# Margin comments on the chemical-potential window of chalcogen vacancy density

**The result under comment.** A compound MX$_2$ is in equilibrium with reservoirs of M and X at temperature $T$. Its dilute neutral X vacancies are denser at the M-rich stability limit than at the X-rich limit by the factor

$$\frac{n_{\rm M}}{n_{\rm X}}=\exp\!\left(\frac{|\Delta H_f|}{2kT}\right),$$

where $\Delta H_f<0$ is counted per formula unit, the elements are the competing phases, and the formation entropy is set to zero.

**Conventions.** The chemical potentials $\mu_{\rm M}$ and $\mu_{\rm X}$ are measured from the condensed elements at the same $T$. The formation free energy of the perfect crystal is $-g$ per formula unit, with $g>0$. With zero formation entropy, $g=|\Delta H_f|$. Removing one X atom to its reservoir costs $F=F_0+\mu_{\rm X}$, so $F_0$ is the cost at the X-rich limit. A neutral vacancy exchanges no electron with the Fermi level, hence no Fermi energy enters $F$.

**The model.** The setting is vapour growth of an HfS$_2$ monolayer at 1200 K, with M = Hf and X = S. The assumed energies are $g=$ 5 eV and $F_0=$ 3 eV, both independent of temperature. All numbers below belong to this model.

## 1. "The formation energy differs by half"

Equilibrium of the nearly perfect crystal requires $\mu_{\rm M}+2\mu_{\rm X}=-g$. Neither element precipitates if $\mu_{\rm M}\le 0$ and $\mu_{\rm X}\le 0$. Eliminating $\mu_{\rm M}$ gives

$$-\frac g2\le\mu_{\rm X}\le 0 .$$

The half comes from the two X atoms that share $g$. For MX$_s$ the same steps give a width $g/s$.

The unit of counting matters. A value $g_{\rm at}=g/3$ per atom turns the exponent into $3g_{\rm at}/(2kT)$. Inserting $g_{\rm at}$ where $g$ belongs yields the cube root of the factor: 3160 instead of 3.16 × 10¹⁰ in the model.

## 2. "By dimensional analysis"

The ratio $R=n_{\rm M}/n_{\rm X}$ can depend on three energies, $g$, $F_0$ and $kT$. They form two independent dimensionless groups, chosen here as

$$w=\frac{g}{2kT},\qquad a=\frac{F_0}{kT}.$$

Thus $R=\Phi(w,a)$. Dimensional analysis fixes neither $\Phi$ nor the half inside $w$; statistics and stoichiometry do. In the model $w=$ 24.2 and $a=$ 29.0.

## 3. "Dilute": where is this needed?

Let the vacancies be non-interacting. An occupied X site has weight 1 and an empty one has weight $e^{-F/kT}$, so the empty fraction is

$$\theta=\frac{1}{1+e^{F/kT}} .$$

At the X-rich limit, $\theta_{\rm X}=1/(1+e^{a})$. At the M-rich limit the vacancies also shift the limit itself. The grand potential per formula unit, with X exchanged and M fixed, equals $\mu_{\rm M}$:

$$\mu_{\rm M}=-g-2\mu_{\rm X}-2kT\ln\!\left(1+e^{-F/kT}\right)=-g-2\mu_{\rm X}+2kT\ln(1-\theta).$$

Setting $\mu_{\rm M}=0$ gives $\mu_{\rm X}=-g/2+kT\ln(1-\theta_{\rm M})$. Insert this into $\theta_{\rm M}/(1-\theta_{\rm M})=e^{-F/kT}$. The factors $1-\theta_{\rm M}$ cancel, leaving

$$\theta_{\rm M}=e^{w-a},\qquad R=e^{w}\left(1+e^{-a}\right).$$

The correction to $e^w$ is therefore governed by the vacancy fraction at the X-rich limit, where it is smaller. Its relative size is $e^{-a}=$ 2.52 × 10⁻¹³ in the model.

Keeping the unshifted limit $\mu_{\rm X}=-g/2$ while using the full $\theta$ would instead divide $R$ by $1+e^{w-a}$. In the model this spurious factor is 1.008. The shift that removes it lowers the limit by 0.825 meV.

## 4. "Small and large formation energy of the vacancy"

The slope of the relation in comment 3 is $d\mu_{\rm M}/d\mu_{\rm X}=-2(1-\theta)$, so $\mu_{\rm M}$ rises steadily as $\mu_{\rm X}$ falls. For $\mu_{\rm X}\to-\infty$ it tends to $2F_0-g$. An M-rich limit at finite $\mu_{\rm X}$ therefore exists if and only if $F_0>g/2$, that is, $a>w$.

- **Large $a-w$:** $\theta_{\rm M}=e^{-(a-w)}$ is small, and both limits are dilute.
- **Small $a-w>0$:** $\theta_{\rm M}=1-(a-w)+\dots$, and the X sublattice is nearly empty at the M-rich limit.
- **Crossover:** $\theta_{\rm M}=1/2$ at $a-w=\ln 2$, or $F_0=g/2+kT\ln2$.

In the model $F_0-g/2=$ 0.500 eV, while $kT\ln 2=$ 0.0717 eV. The model lies on the dilute side, with $\theta_{\rm M}=$ 0.00794.

## 5. "Small and large window"

Take $a\to\infty$ first, so that $R=e^w$.

- **Small $w$:** $R=1+w+w^2/2+\dots$. The two limits give nearly equal densities.
- **Large $w$:** a fixed change $\delta g$ multiplies $R$ by $e^{\delta g/2kT}$, however large $g$ is. One decade in $R$ corresponds to $\delta g=2kT\ln 10=$ 0.476 eV at the growth temperature.
- **Crossover:** $w=1$ at $g=2kT=$ 0.207 eV.

At finite $a$ the ratio tends to $1+e^{-a}$ as $g\to0$. The configurational entropy of the vacancies keeps a window of width $-kT\ln(1-e^{-a})$ open.

## 6. "Hotter growth narrows the ratio"

With constant $g$ and dilute vacancies, raising the temperature from $T$ to $T'$ lowers $\ln R$ by $w(1-T/T')$. One decade is lost at

$$T'=\frac{T}{1-\ln 10/w}=T\left(1+\frac{\ln10}{w}+\dots\right),\qquad w>\ln 10 .$$

Starting from 1200 K, the full expression gives $T'=$ 1326 K and the first-order expression 1314 K.

Areal densities need the number of X sites per area. For a triangular cell with one formula unit and an assumed lattice parameter $b=$ 0.36 nm, it is $N_s=2/(\sqrt3\,b^2/2)=4/(\sqrt3\,b^2)$, or 1.78 × 10¹⁵ cm$^{-2}$. Then $n=N_s\theta$:

| $T$ (K) | $n_{\rm X}$ (cm$^{-2}$) | $n_{\rm M}$ (cm$^{-2}$) | $R$ |
|---|---|---|---|
| 1000 | 1.35 | 5.38 × 10¹² | 3.98 × 10¹² |
| 1200 | 448 | 1.42 × 10¹³ | 3.16 × 10¹⁰ |
| 1400 | 2.83 × 10⁴ | 2.82 × 10¹³ | 9.99 × 10⁸ |

Both densities rise with temperature while their ratio falls, because the activation energy is larger at the X-rich limit ($F_0$) than at the M-rich limit ($F_0-g/2$).

## 7. "Enthalpy or free energy?"

Let the elements have more entropy than the compound by $\sigma k$ per formula unit, with $\sigma>0$ and $|\Delta H_f|$ independent of $T$. Then $g=|\Delta H_f|-\sigma kT$, and for dilute vacancies

$$R=e^{-\sigma/2}\exp\!\left(\frac{|\Delta H_f|}{2kT}\right).$$

The slope of $\ln R$ against $1/kT$ is still $|\Delta H_f|/2$; the entropy enters as a prefactor. For small $\sigma$ the prefactor is $1-\sigma/2+\dots$, and it reaches $1/e$ at $\sigma=2$. An assumed $\sigma=$ 4 multiplies the model's ratio by 0.135.

The dilute window closes at $T_0=|\Delta H_f|/(\sigma k)$, and near $T_0$ one has $w=\sigma(T_0-T)/(2T)$. The crossover $w=1$ lies at

$$T_1=\frac{|\Delta H_f|}{(2+\sigma)k}.$$

With the assumed values $T_1=$ 9670 K, above the growth temperature. This places growth on the large-$w$ side. The remaining comments return to $\sigma=0$.

## 8. "The elements are the competing phases"

Suppose MX and MX$_3$ also compete, with formation free energies $-g_1$ and $-g_3$ per formula unit. MX stays absent if $\mu_{\rm M}+\mu_{\rm X}\le-g_1$, and MX$_3$ if $\mu_{\rm M}+3\mu_{\rm X}\le-g_3$. With $\mu_{\rm M}=-g-2\mu_{\rm X}$ these conditions become

$$g_1-g\le\mu_{\rm X}\le g-g_3 .$$

The crossovers follow by comparison with comment 1. MX cuts the M-rich side once $g_1>g/2$, and MX$_3$ cuts the X-rich side once $g_3>g$. If both cut, the width is $2g-g_1-g_3$, which must be positive for MX$_2$ to be stable, and the dilute ratio is

$$R=\exp\!\left(\frac{2g-g_1-g_3}{kT}\right).$$

For assumed $g_1=$ 3 eV and $g_3=$ 5.2 eV the width falls from 2.50 eV to 1.80 eV, and the ratio falls to 3.63 × 10⁷.

## 9. "Translate the window into vapour pressure"

Let the vapour be an ideal gas of X$_2$ molecules in equilibrium with the layer, and let $p_{\rm X}$ be its pressure at $\mu_{\rm X}=0$. Since $\mu_{\rm X}$ is half the molecular chemical potential,

$$\mu_{\rm X}=\frac{kT}{2}\ln\frac{p}{p_{\rm X}},\qquad \theta=\frac{1}{1+e^{a}\sqrt{p/p_{\rm X}}} .$$

The local exponent is $d\ln\theta/d\ln p=-(1-\theta)/2$. At high pressure it tends to $-1/2$, with leading correction $+\theta/2$. At low pressure $\theta=1-e^a\sqrt{p/p_{\rm X}}+\dots$, and the exponent vanishes. The crossover $\theta=1/2$ lies at $p=p_{\rm X}e^{-2a}$.

With the elements as competitors, the M-rich limit lies at $p_{\rm M}/p_{\rm X}=e^{-2w}(1-\theta_{\rm M})^2$, which is 9.86 × 10⁻²² in the model. The pressure window spans twice as many decades as the density ratio, up to the corrections in $\theta_{\rm M}$ and $e^{-a}$.

## 10. "A density is an average"

A square channel of side 100 nm cut from the monolayer contains $N=N_sL^2=$ 1.78 × 10⁵ X sites. Let the growth equilibrium be frozen in. The mean number of vacancies is $N\theta$, and it equals one at

$$\mu_1=kT\ln(N-1)-F_0 .$$

In the model $\mu_1=$ −1.75 eV, inside the window of comment 1. It corresponds to $p/p_{\rm X}=$ 2.01 × 10⁻¹⁵.

For $\mu_{\rm X}$ well above $\mu_1$, $N\theta\ll1$ and a channel holds a vacancy with probability $N\theta$ to leading order. At $\mu_1$ itself the probability of an empty-of-vacancies channel is

$$\left(1-\frac1N\right)^N=e^{-1}\left(1-\frac{1}{2N}+\dots\right).$$

Well below $\mu_1$ the mean is large, and its relative spread is $\sqrt{(1-\theta)/(N\theta)}$. At the two stability limits the mean numbers are 4.48 × 10⁻⁸ (X-rich) and 1420 (M-rich). The chemical-potential window thus carries the model channel from the rare-vacancy regime to the many-vacancy regime.

$\mu_{\rm X}$ runs across the window of comment 1, from −2.50 eV (M-rich) to 0 (X-rich), in the plot of the mean vacancy number $N\theta$ at 1000, 1200 and 1400 K, with $F_0=$ 3 eV, $b=$ 0.36 nm and $L=$ 100 nm held fixed. Each curve falls through one vacancy per channel inside the window. At higher temperature the curve lies higher and is less steep, and the crossing moves towards the X-rich limit.

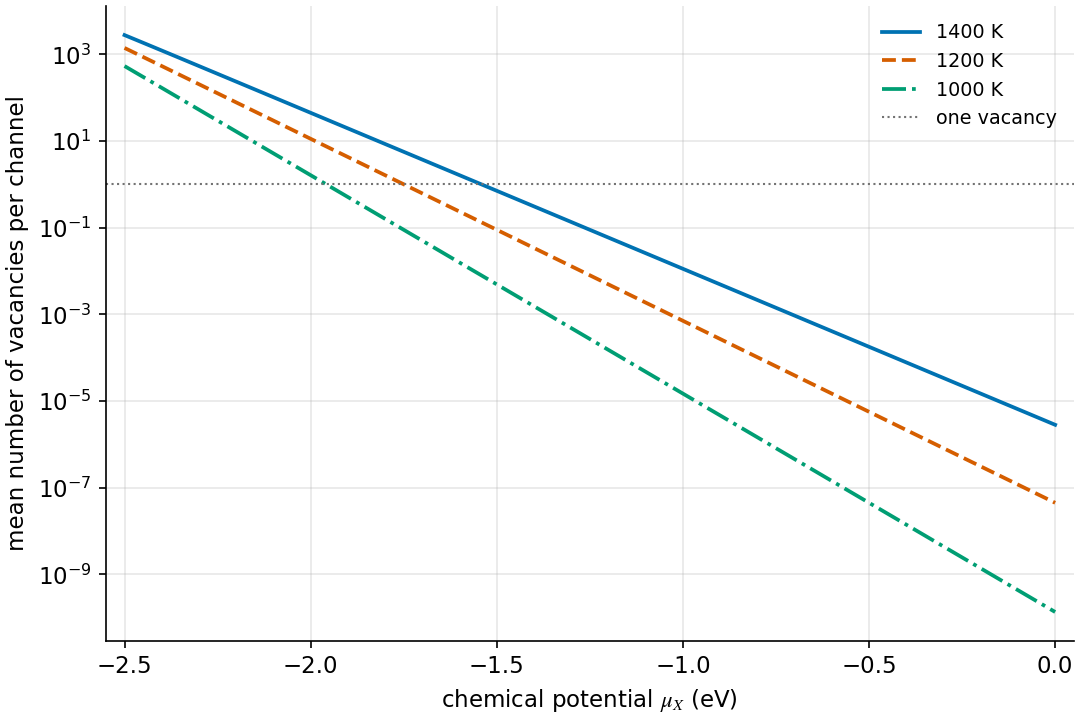

